\section*{Solution key: small amplitude and the FPUT recurrence time}

\textbf{Problem.} A chain with $N$ springs and fixed ends, $u_0=u_N=0$, starts at rest with $u_n=a\sin(\pi n/N)$ and obeys
\begin{equation}
\ddot u_n=(u_{n+1}+u_{n-1}-2u_n)\,[1+\alpha(u_{n+1}-u_{n-1})].
\end{equation}
Mass, linear spring constant and lattice spacing are 1. The recurrence time $T_r$ is the first return of the second harmonic to zero. The near-linear result is $T_0=8N^3/\pi^2$. Locate the small-amplitude assumption, derive the first correction, and evaluate it for $N=64$.

\textbf{(a) Reduction.} Let $\kappa=\pi/N$, $A_0=\kappa a$ and $z=\alpha A_0N^2$. For large $N$ at fixed $z$, the strain $r=u_x$ obeys, to leading order,
\begin{equation}
r_{tt}=\partial_x^2\left(r+\alpha r^2+\tfrac1{12}r_{xx}\right).
\end{equation}
Write $r=f(x-t,t)+f(-x-t,t)$, with $f$ slow in its second argument. Fixed ends make the mean strain zero, so the product of the two counter-moving waves averages out. With $\xi=x-t$,
\begin{equation}
f_t+\alpha f f_\xi+\tfrac1{24}f_{\xi\xi\xi}=0,\qquad f(\xi,0)=\tfrac12A_0\cos\kappa\xi .
\end{equation}
Scaling $\xi$ by $N$, $t$ by $N^3$ and $f$ by $1/(\alpha N^2)$ leaves $z$ as the sole parameter, so $T_r/N^3$ is a function of $z$.

Set $\theta=\kappa^3t/24$ and $f=\frac{\kappa^2}{24\alpha}\sum_k G_k e^{i(k\kappa\xi+k^3\theta)}$, with $G_{-k}=G_k^*$ and $G_0=0$. Then
\begin{equation}
\frac{dG_k}{d\theta}=-\frac{ik}{2}\sum_p G_pG_{k-p}\,e^{-3ikp(k-p)\theta},
\end{equation}
with $G_{\pm1}(0)=b=6z/\pi^2$ and all other $G_k(0)=0$.

\textbf{(b) Where the assumption enters.} Freezing $G_1=b$ and dropping $G_3$ gives
\begin{equation}
G_2^{(2)}=-\frac{b^2}{6}\left(1-e^{-6i\theta}\right).
\end{equation}
Its first return to zero is at $\theta=\pi/3$, which is $t=T_0$.

\textbf{(c) First correction.} Now let $G_2^{(2)}$ drive its neighbours. At order $b^3$,
\begin{equation}
G_1^{(3)}=\frac{b^3}{36}\left(e^{6i\theta}-1-6i\theta\right),\quad
G_3^{(3)}=\frac{b^3}{144}\left(1-4e^{-18i\theta}+3e^{-24i\theta}\right).
\end{equation}
Both act back on the second harmonic:
\begin{equation}
\begin{aligned}
\frac{dG_2^{(4)}}{d\theta}&=-2ib\left[e^{-6i\theta}G_1^{(3)}+e^{18i\theta}G_3^{(3)}\right]\\
&=-\frac{ib^4}{72}\left[e^{18i\theta}-e^{-6i\theta}-24i\theta e^{-6i\theta}\right].
\end{aligned}
\end{equation}
The bracket integrates to $4\pi/3$ between 0 and $\pi/3$, so $G_2^{(4)}(\pi/3)=-i\pi b^4/54$. The slope of $G_2^{(2)}$ there is $-ib^2$. The zero therefore moves by
\begin{equation}
\Delta\theta=-\frac{-i\pi b^4/54}{-ib^2}=-\frac{\pi b^2}{54}.
\end{equation}
This shift is real, so $G_2$ still vanishes to this order. Dividing by $\pi/3$ and inserting $b$,
\begin{equation}
\boxed{T_r=\frac{8N^3}{\pi^2}\left[1-\frac{2z^2}{\pi^4}+\dots\right],\qquad
\frac{2z^2}{\pi^4}=2\left(\frac{\alpha aN}{\pi}\right)^2 .}
\end{equation}
Finite amplitude shortens the recurrence, and the fractional shift grows as $a^2$.

\textbf{(d) Size.} Take $N=64$ with assumed model values $\alpha=0.25$ and $a=0.04$ lattice spacings. Then $z=2.01$ and the correction is $-8.30$ per cent. In units of the sound round-trip time $2N$, the recurrence time falls from 1660 to 1522, a shortening of 138 round trips.

Compared with the near-linear value $T_0$, which is the same at every amplitude, the recurrence time with the first correction falls increasingly steeply as $a$ grows. Both are plotted in units of $2N$ against $a$, with $N=64$ and $\alpha=0.25$ held fixed. The curves meet at $a=0$ and are furthest apart at the right edge, $a=0.04$, the case evaluated above.

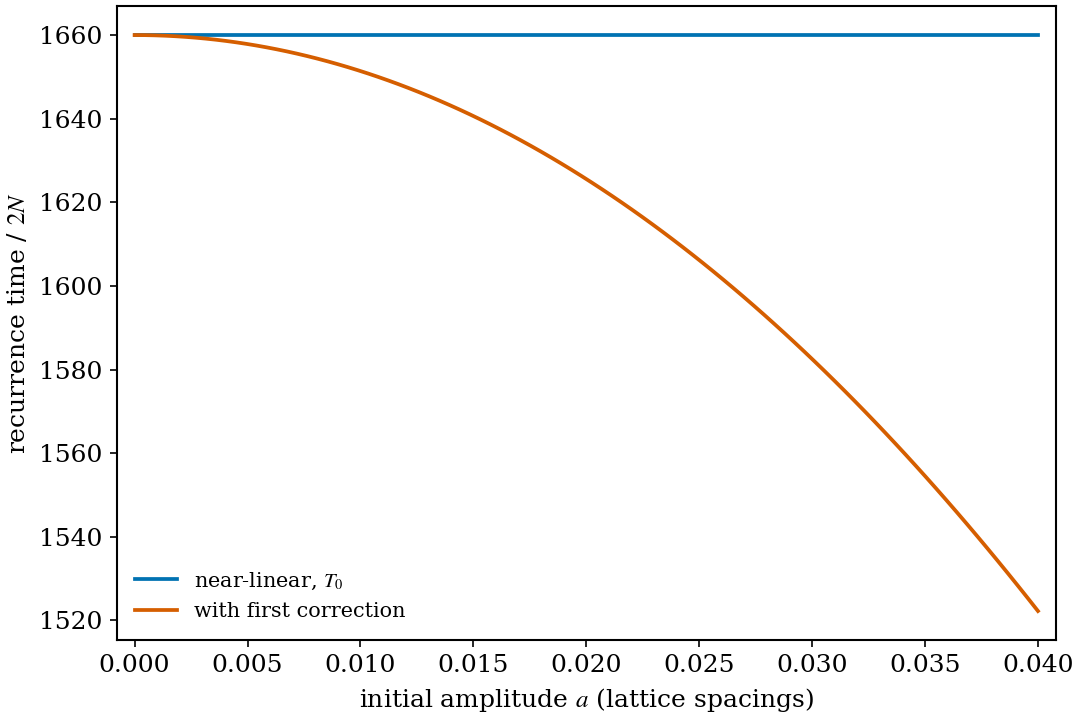

